What the fit averages. Let each diatomic have the term values G(v) = ω(v + ½) − a(v + ½)², in wavenumbers above the potential minimum, with a > 0 and no constant term. Its fundamental is ν = G(1) − G(0) = ω − 2a. Minimising Σ(λω − ν)² over a set of molecules gives

λ = Σων/Σω².

This is the mean of the ratios r = ν/ω with weights w = ω²/Σω². Their spread u is defined by u² = Σw(r − λ)².

Where the quarter comes from. Fitting λ₀ω/2 to the zero-point term G(0) = ω/2 − a/4 replaces ν by ω − a/2. Hence

1 − λ = 2Σωa/Σω², 1 − λ₀ = (1 − λ)/4.

Why the heat capacity appears. Treat each vibration as harmonic, with x = hcλω/kT. Its molar entropy, enthalpy above the zero-point level and heat capacity are

S = R[x/(eˣ − 1) − ln(1 − e⁻ˣ)],
H = RTx/(eˣ − 1),
C = R[(x/2)/sinh(x/2)]².

S and H/T are functions of λ/T, so ∂/∂ ln λ acts on them as −T∂/∂T:

∂S/∂ ln λ = −C, ∂H/∂ ln λ = H − TC.

Both slopes are negative, because TC/H = x/(1 − e⁻ˣ) > 1.

The question. Take four model molecules with assumed ω = 4400, 2400, 1600, 1400 cm⁻¹ and, respectively, assumed a = 120, 15, 12, 24 cm⁻¹. For the softest, at 300 K, let ΔS and ΔH be scaled minus unscaled values; both are positive since λ < 1. Its molar zero-point energy E = Nₐhcω/2 shifts by ΔE = −(1 − λ₀)E. How does each change below, made separately, affect these corrections?

1. Double every a. Each 1 − r doubles, and with it 1 − λ, u and ΔE. The entropy correction is the integral of C(sω)/s over the scale factor s from λ to 1. This integrand grows as s falls, so ΔS more than doubles. ΔH rises too.

2. Drop the stiffest molecule. It has the lowest ratio, r = 0.9455, and the weight w = 0.653. Removing it raises the mean by w(λ − r)/(1 − w) = 0.0243, so all three corrections shrink in magnitude.

3. Multiply the input wavenumbers ω by f = 1.02, keeping the targets ν and G(0). Then λ, λ₀ and u are divided by f, and the scaled wavenumbers stay put. The unscaled S and H fall and E rises, so all three corrections grow in magnitude. The new factors obey 1 − λ₀ = (1 − λ)/4 + 3(1 − 1/f)/4.

4. Heat to 1000 K. The factors and ΔE are unchanged. C increases with T towards R, so ΔS rises towards −R ln λ = 0.353 J/(mol K). Since ∂ΔH/∂T = C(λω) − C(ω) > 0, ΔH also rises, from zero at T = 0 towards (1 − λ)E = −4ΔE. The total correction ΔH + ΔE therefore turns from negative to positive once, at 694 K.

How does the thermal correction come to outweigh the zero-point one? The plot shows ΔH, ΔE and their sum against T for the softest molecule, ω = 1400 cm⁻¹, with the baseline factors λ = 0.9584 and λ₀ = 0.9896 held fixed. In the cold the vibration is barely excited and the total stays close to the constant ΔE = −87.1 J/mol; on heating it rises with ΔH and crosses the zero line where the two corrections cancel.

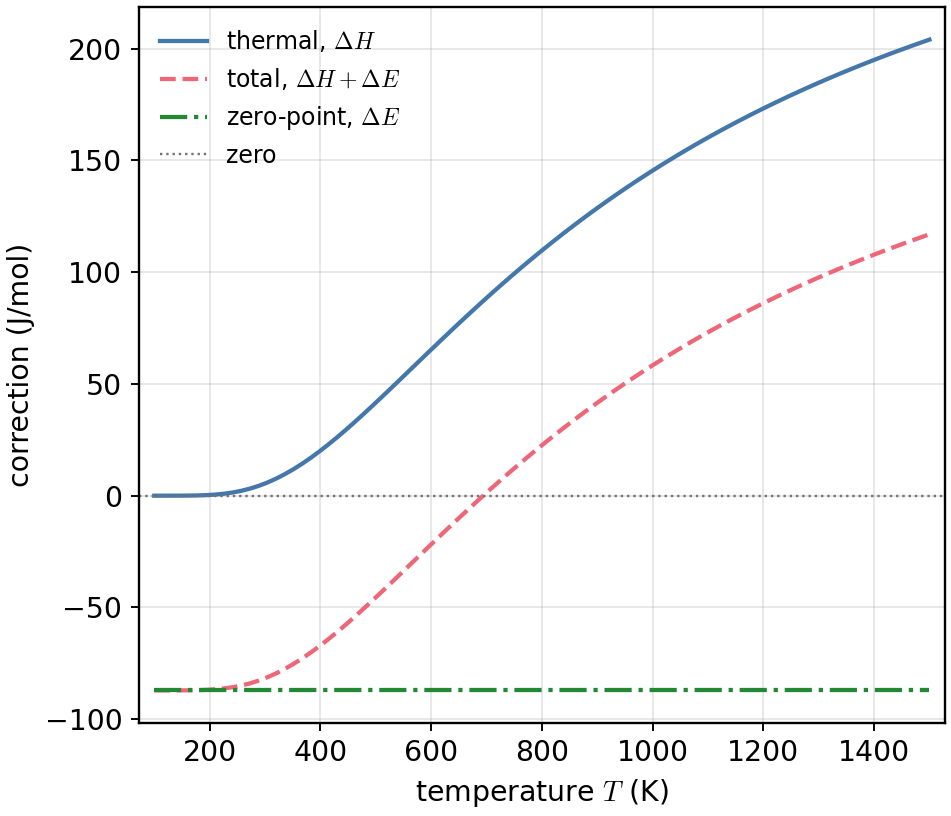

The calculation. Refitting each case and evaluating S and H gives the model's values:

Case | λ | λ₀ | u | ΔS, J/(mol K) | ΔH, J/mol | ΔE, J/mol
Baseline | 0.9584 | 0.9896 | 0.0184 | 0.0214 | 5.45 | −87.1
Change 1 | 0.9168 | 0.9792 | 0.0368 | 0.0486 | 12.3 | −174
Change 2 | 0.9827 | 0.9957 | 0.00832 | 0.00828 | 2.11 | −36.2
Change 3 | 0.9396 | 0.9702 | 0.0180 | 0.0300 | 7.65 | −255
Change 4 | 0.9584 | 0.9896 | 0.0184 | 0.258 | 145 | −87.1